\section{Diffusion-limited speed of nickel-induced lateral crystallisation}

A plate of NiSi$_2$ of thickness $h$ separates crystalline silicon (c-Si) behind it from amorphous silicon (a-Si) ahead of it. Nickel crosses the plate from the rear face to the front face. At the front it combines with a-Si to form new disilicide; at the rear, disilicide decomposes into c-Si and releases nickel. The plate therefore moves into the a-Si and leaves c-Si behind. This appendix derives its speed and reproduces the result in a model with three atomic planes.

\subsection{Premises and conventions}

The coordinate $x$ runs from the rear face, $x=0$, to the front face, $x=h$, and the speed $v$ is positive towards the a-Si. The excess free energy $g>0$ is the chemical potential of Si in a-Si minus that in c-Si, per atom. Temperature $T$ and pressure are uniform, and $k$ is the Boltzmann constant. The premises are:
\begin{itemize}
\item Both faces are planar and in local equilibrium, and strain is left out.
\item Only Ni moves inside the plate; the Si sublattice is at rest.
\item A Si atom takes up the same volume in a-Si, c-Si and NiSi$_2$, so the three bodies do not shift against one another.
\item No Ni is left in the c-Si or enters the a-Si, and $h$ is constant.
\item The fraction of point defects that carry Ni is small, and results are stated to leading order in it.
\end{itemize}

The Ni diffusivity $D$ is defined through the mobility averaged over all Ni atoms. With $n$ Ni atoms per volume and Ni chemical potential $\mu$, the flux is
\begin{equation}
J=-\frac{nD(\mu)}{kT}\,\frac{d\mu}{dx}.
\label{eq:flux}
\end{equation}
The argument of $D$ expresses that the defect population, and with it the mobility, follows the local chemical potential.

\subsection{The step in chemical potential}

At the composition NiSi$_2$ the Gibbs--Duhem relation at fixed temperature and pressure reads
\begin{equation}
d\mu+2\,d\mu_{\mathrm{Si}}=0 .
\label{eq:gd}
\end{equation}
Local equilibrium sets $\mu_{\mathrm{Si}}$ at the rear face to its value in c-Si and at the front face to its value in a-Si, which is higher by $g$. Integration of \eqref{eq:gd} across the plate gives
\begin{equation}
\mu_{\mathrm r}-\mu_{\mathrm f}=2g ,
\label{eq:step}
\end{equation}
where r and f denote the rear and front faces. The Ni potential is higher at the rear, so Ni flows forward. The factor 2 is the number of Si atoms per Ni atom in the disilicide.

\subsection{General speed}

In steady motion the flux must supply the Ni content of the disilicide that forms at the front, so $J=nv$. To leading order in the defect fraction, $J$ is uniform across the plate. Integrating \eqref{eq:flux} over $x$ and using \eqref{eq:step} yields
\begin{equation}
v=\frac{1}{kT\,h}\int_{\mu_{\mathrm f}}^{\mu_{\mathrm r}}D(\mu)\,d\mu
=\frac{2\bar D g}{kT\,h},
\qquad
\bar D=\frac{1}{2g}\int_{\mu_{\mathrm f}}^{\mu_{\mathrm r}}D(\mu)\,d\mu .
\label{eq:general}
\end{equation}
Here $\bar D$ is the mean of the diffusivity over the chemical potentials present in the plate. If $D$ does not depend on $\mu$, the speed is linear in $g$ at any $g$ within the premises. If $D$ is continuous in $\mu$, then $\bar D$ tends to the rear-face value $D_{\mathrm r}$ as $g\to0$, and
\begin{equation}
v_{\mathrm{lin}}=\frac{2D_{\mathrm r}g}{kT\,h}
\label{eq:linear}
\end{equation}
is the small-driving-force limit.

The energy balance confirms the factor 2. Diffusion dissipates the power $J(\mu_{\mathrm r}-\mu_{\mathrm f})=2gnv$ per area. Per area and time, $2nv$ Si atoms pass from a-Si to c-Si, and each releases $g$. The two powers agree.

\subsection{Three planes with interstitial nickel}

The smallest plate with a diffusing interior has three planes, numbered 0, 1 and 2, a distance $a$ apart. Plane 0 is the rear face and plane 2 the front face, so $h=2a$. In each plane a lateral cell holds one regular Ni atom and one interstitial site, the latter occupied with probability $\theta_i\ll1$. All interstitial sites have the same energy, and an interstitial Ni atom hops to a given neighbouring plane at the rate $w$.

For dilute interstitials $\theta$ is proportional to $e^{\mu/kT}$. Local equilibrium at the faces and \eqref{eq:step} therefore fix
\begin{equation}
\theta_0=\theta_{\mathrm r},\qquad
\theta_2=\theta_{\mathrm r}e^{-u},\qquad
u=\frac{2g}{kT}.
\label{eq:faces}
\end{equation}
The one free occupation obeys
\begin{equation}
\frac{d\theta_1}{dt}=w\,(\theta_0+\theta_2-2\theta_1),
\label{eq:master}
\end{equation}
with the steady solution $\theta_1=(\theta_0+\theta_2)/2$. The net number of Ni atoms that reach the front per cell and time is
\begin{equation}
j=w(\theta_1-\theta_2)=\frac{w\theta_{\mathrm r}}{2}\left(1-e^{-u}\right).
\label{eq:rate}
\end{equation}
Each arriving atom adds one disilicide unit, of height $a$, to its cell, so $v=aj$.

The diffusivity in the sense of \eqref{eq:flux} follows from the hops. Between neighbouring planes the flux is $J=-n\,wa^2\,d\theta/dx$ in the continuum notation, and $d\theta/dx=(\theta/kT)\,d\mu/dx$. Comparison with \eqref{eq:flux} gives $D=\theta wa^2$, hence $D_{\mathrm r}=\theta_{\mathrm r}wa^2$. With $h=2a$ the speed becomes
\begin{equation}
v=\frac{D_{\mathrm r}}{h}\left(1-e^{-2g/kT}\right).
\label{eq:int}
\end{equation}

The general statement gives the same expression. With $D(\mu)=D_{\mathrm r}e^{(\mu-\mu_{\mathrm r})/kT}$ the mean in \eqref{eq:general} is $\bar D=D_{\mathrm r}(1-e^{-u})/u$, and $2\bar Dg/(kTh)$ equals \eqref{eq:int} for every $g$.

Further planes leave \eqref{eq:int} unchanged. In a plate with $N$ hops between the faces, the steady state has the same rate $j=w(\theta_i-\theta_{i+1})$ in each hop. Summation over the hops gives $Nj=w\theta_{\mathrm r}(1-e^{-u})$, and $v=aj$ with $h=Na$ returns \eqref{eq:int}.

The model also separates two diffusivities. The coefficient $wa^2$ relates the flux to the gradient of the interstitial concentration $n\theta$. It exceeds $D$ by the factor $1/\theta$ and must not be put in place of $D$ in \eqref{eq:linear}.

\subsection{Three planes with nickel vacancies}

Let the carriers now be vacancies on the regular Ni sites, with probability $\psi_i\ll1$ and hop rate $w'$ to a given neighbouring plane. For dilute vacancies $\psi$ is proportional to $e^{-\mu/kT}$, so the front face holds more of them: $\psi_2=\psi_0e^{u}$. The net flow of vacancies is towards the rear, and each vacancy hop in that direction moves one Ni atom forward. The steady interior occupation is again the mean of its neighbours, and $j=w'(\psi_2-\psi_0)/2$. With $D=\psi w'a^2$ the speed is
\begin{equation}
v=\frac{D_{\mathrm r}}{h}\left(e^{2g/kT}-1\right),
\label{eq:vac}
\end{equation}
which is \eqref{eq:general} for $D(\mu)=D_{\mathrm r}e^{-(\mu-\mu_{\mathrm r})/kT}$.

Since $e^{y}>1+y$ for $y\neq0$, the linear speed \eqref{eq:linear} lies above \eqref{eq:int} and below \eqref{eq:vac}. The two mechanisms take a common form if the diffusivity $D_{\mathrm m}$ at the middle potential $(\mu_{\mathrm r}+\mu_{\mathrm f})/2$ is used. It equals $D_{\mathrm r}e^{-u/2}$ for interstitials and $D_{\mathrm r}e^{u/2}$ for vacancies, and in both cases
\begin{equation}
v=\frac{2D_{\mathrm m}}{h}\sinh\frac{g}{kT}
=\frac{2D_{\mathrm m}g}{kT\,h}\left[1+\frac16\left(\frac{g}{kT}\right)^2+\dots\right].
\label{eq:sinh}
\end{equation}
With $D_{\mathrm m}$ the first correction to the linear law is thus of second relative order in $g/kT$.

\subsection{Effect of the moving faces}

The uniform flux used above can be checked against the transport equation of the moving plate. For interstitials the Ni density is $n(1+\theta)$. Steady motion without loss of Ni requires $J=vn(1+\theta)$ at every $x$, so
\begin{equation}
-wa^2\frac{d\theta}{dx}=v(1+\theta),
\qquad
v=\frac{wa^2}{h}\ln\frac{1+\theta_{\mathrm r}}{1+\theta_{\mathrm f}} .
\label{eq:moving}
\end{equation}
Expansion in the occupations gives $wa^2(\theta_{\mathrm r}-\theta_{\mathrm f})/h$, which is \eqref{eq:int}, times $1-(\theta_{\mathrm r}+\theta_{\mathrm f})/2$ up to second order. At fixed face occupations the motion of the faces therefore changes the speed by a relative amount of the order of the defect fraction.

\subsection{Numbers for a strongly driven film}

The model film is at 480 $^\circ$C, that is 753.15 K, where $kT$ is 64.9 meV. The following parameters are assumed: an excess free energy $g$ of 0.12 eV per atom, a rear-face diffusivity $D_{\mathrm r}$ of 1.0 × 10⁻¹³ cm$^2$/s, a plane spacing $a$ of 0.25 nm and a rear-face defect fraction of 1.0 × 10⁻⁴. The speeds below are those of the model.

The driving force is $u=2g/kT=$ 3.70. For interstitials the hop rate is $w=D_{\mathrm r}/(\theta_{\mathrm r}a^2)$, or 1.60 × 10⁶ s$^{-1}$. The occupations of planes 1 and 2 are 5.12 × 10⁻⁵ and 2.48 × 10⁻⁶. The front of the three-plane plate gains 78.0 Ni atoms per cell and second, which gives a speed of 19.5 nm/s.

A thicker plate with an assumed number of 80 hops has $h=$ 20 nm. The speeds for both plates, all with the same $D_{\mathrm r}$, are:

\begin{center}
\begin{tabular}{lcc}
\hline
 & three planes & thicker plate\\
\hline
thickness $h$ (nm) & 0.500 & 20\\
interstitials, \eqref{eq:int} (nm/s) & 19.5 & 0.488\\
linear law, \eqref{eq:linear} (nm/s) & 74.0 & 1.85\\
vacancies, \eqref{eq:vac} (nm/s) & 787 & 19.7\\
\hline
\end{tabular}
\end{center}

For the thicker plate the interstitial speed corresponds to 1.76 $\mu$m per hour. The linear law with $D_{\mathrm r}$ exceeds the interstitial speed by a factor of 3.79 and falls short of the vacancy speed by a factor of 10.6. Both factors are independent of $h$ and of $D_{\mathrm r}$, because they depend on $u$ alone.

The general statement removes the discrepancy through its mean diffusivity. For interstitials $\bar D$ is 2.64 × 10⁻¹⁴ cm$^2$/s, and $2\bar Dg/(kTh)$ gives 0.488 nm/s for the thicker plate, the value in the table.

The range of the linear law with $D_{\mathrm r}$ follows from the ratio $v_{\mathrm{lin}}/v=u/(1-e^{-u})$ for interstitials, which rises with $u$. It reaches a chosen value $\rho>1$ at
\begin{equation}
u_\rho=\rho+W_0\!\left(-\rho e^{-\rho}\right),
\label{eq:lambert}
\end{equation}
where $W_0$ is the principal branch of the Lambert function. For $\rho=$ 1.1 and the temperature above, this is an excess free energy of 6.29 meV per atom. The assumed $g$ is larger by a factor of 19.1, so the strongly driven film requires \eqref{eq:general} with the diffusivity averaged over the chemical potential between its values at the two faces, which for dilute interstitials is \eqref{eq:int} and for dilute vacancies \eqref{eq:vac}.

The speed $v$ of the thicker plate is plotted against the excess free energy $g$ on logarithmic axes, with the temperature fixed at 753.15 K, $h$ at 20 nm and $D_{\mathrm r}$ at 1.0 × 10⁻¹³ cm$^2$/s. The three laws run together at small $g$; towards the right-hand edge, which is the assumed $g$, the interstitial speed levels off below the linear law while the vacancy speed climbs ever more steeply above it. The vertical line marks the $g$ at which the linear law exceeds the interstitial speed by the factor $\rho=$ 1.1.

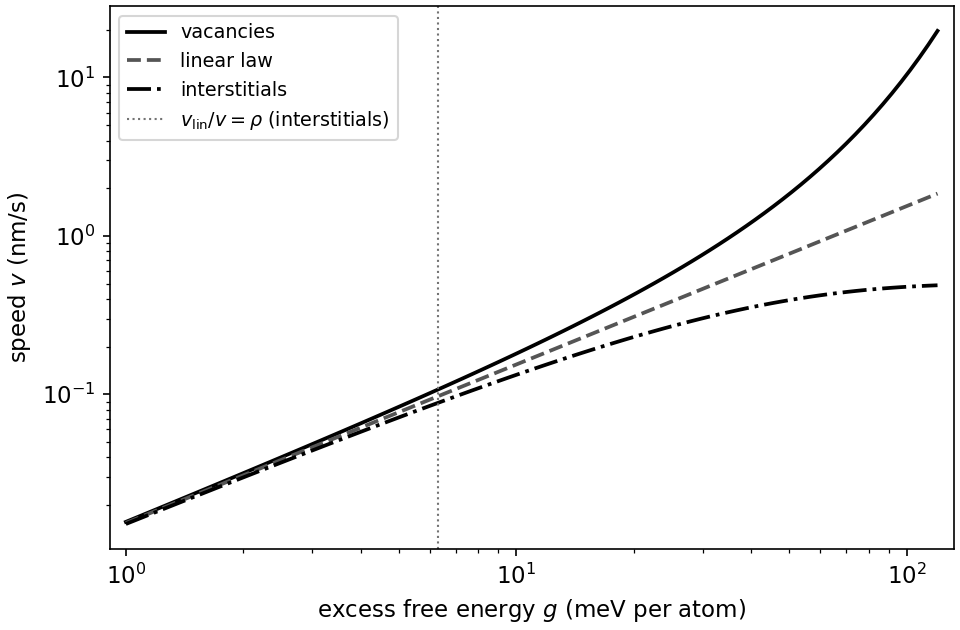

